\section*{Dose saturation on a receding fin sidewall}

\paragraph{Problem.} An arsine plasma dopes the sidewall of a silicon fin, modelled as a plane half-space. The model assumes a constant implanted arsenic flux $F$ of 2 × 10¹³ cm$^{-2}$\,s$^{-1}$, a constant surface recession speed $v$ of 0.05 nm/s and a deposition length $L$ of 2 nm. The fin is free of arsenic at $t=0$. Implanted atoms stay fixed in the silicon until the surface reaches them, and then leave with it. Find

(a) the arsenic profile and the retained dose $D(t)$ per unit sidewall area;

(b) the dose and surface concentration after 30 s;

(c) the time at which $D$ reaches a fraction $q$ of 0.9 of its saturation value, and the silicon thickness removed by then.

\paragraph{Comment 1: which depth?} Let $x\ge 0$ be the depth below the \emph{present} surface. Atoms arriving at time $s$ are deposited with density $e^{-y/L}/L$ in the depth $y$ below the surface of that moment. By time $t$ the surface has advanced into the silicon by $v(t-s)$, so an atom now at $x$ started at $y=x+v(t-s)$.

\paragraph{Comment 2: why the profile stays exponential.} Adding all arrivals gives the concentration
\begin{equation}
n(x,t)=\int_0^t \frac{F}{L}\,e^{-[x+v(t-s)]/L}\,ds
=\frac{F}{v}\,e^{-x/L}\left(1-e^{-vt/L}\right).
\end{equation}
The shift $v(t-s)$ multiplies each contribution by a factor independent of $x$. Every contribution therefore keeps the shape $e^{-x/L}$, and so does their sum. Integrating over depth answers (a):
\begin{equation}
D(t)=\int_0^\infty n\,dx=\frac{FL}{v}\left(1-e^{-vt/L}\right).
\end{equation}

\paragraph{Comment 3: where the missing atoms go.} In a time $dt$ the surface removes a layer $v\,dt$ of concentration $n(0,t)=D/L$. Hence
\begin{equation}
\frac{dD}{dt}=F-v\,n(0,t)=F-\frac{v}{L}\,D .
\end{equation}
Saturation is a balance: arsenic still enters at the rate $F$, and leaves at the same rate when $D=FL/v$. For $v\to0$ at fixed $t$, the dose becomes $Ft$, as it must without removal.

\paragraph{Comment 4: numbers for (b).} The time constant $\tau=L/v$ is (2 nm)/(0.05 nm/s) = 40 s. The saturation dose $F\tau$ is (2 × 10¹³ cm$^{-2}$\,s$^{-1}$)(40 s) = 8.00 × 10¹⁴ cm$^{-2}$. After 30 s,
\begin{equation}
D=F\tau\left(1-e^{-t/\tau}\right)
\end{equation}
gives 4.22 × 10¹⁴ cm$^{-2}$. Dividing by $L$ gives a surface concentration of 2.11 × 10²¹ cm$^{-3}$.

The implanted fluence $Ft$ is 6.00 × 10¹⁴ cm$^{-2}$. The difference $Ft-D$, which is 1.78 × 10¹⁴ cm$^{-2}$, has left with the removed silicon. A counter of implanted atoms thus reads $Ft$, not the retained dose.

Time $t$ is varied in the plot of the implanted fluence $Ft$ and the retained dose $D$, with $F$ fixed at 2 × 10¹³ cm$^{-2}$\,s$^{-1}$, $v$ at 0.05 nm/s and $L$ at 2 nm. The two curves start together, but $D$ levels off towards $F\tau$ while $Ft$ keeps rising. The widening gap between them is the arsenic that has left with the removed silicon.

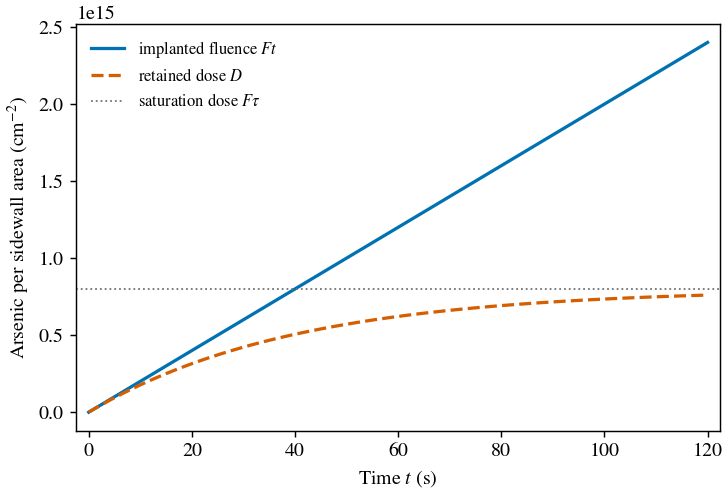

\paragraph{Comment 5: numbers for (c).} Setting $D=qF\tau$ gives
\begin{equation}
t_q=\tau\ln\frac{1}{1-q},\qquad v\,t_q=L\ln\frac{1}{1-q}.
\end{equation}
The time is 92.1 s and the removed thickness is 4.61 nm. The flux cancels from both: at fixed $v$ and $L$, a larger $F$ raises the saturation dose but does not bring saturation sooner. A larger $v$ shortens $t_q$ and lowers the saturation dose in the same proportion, while the silicon thickness spent in reaching the fraction $q$ is unchanged.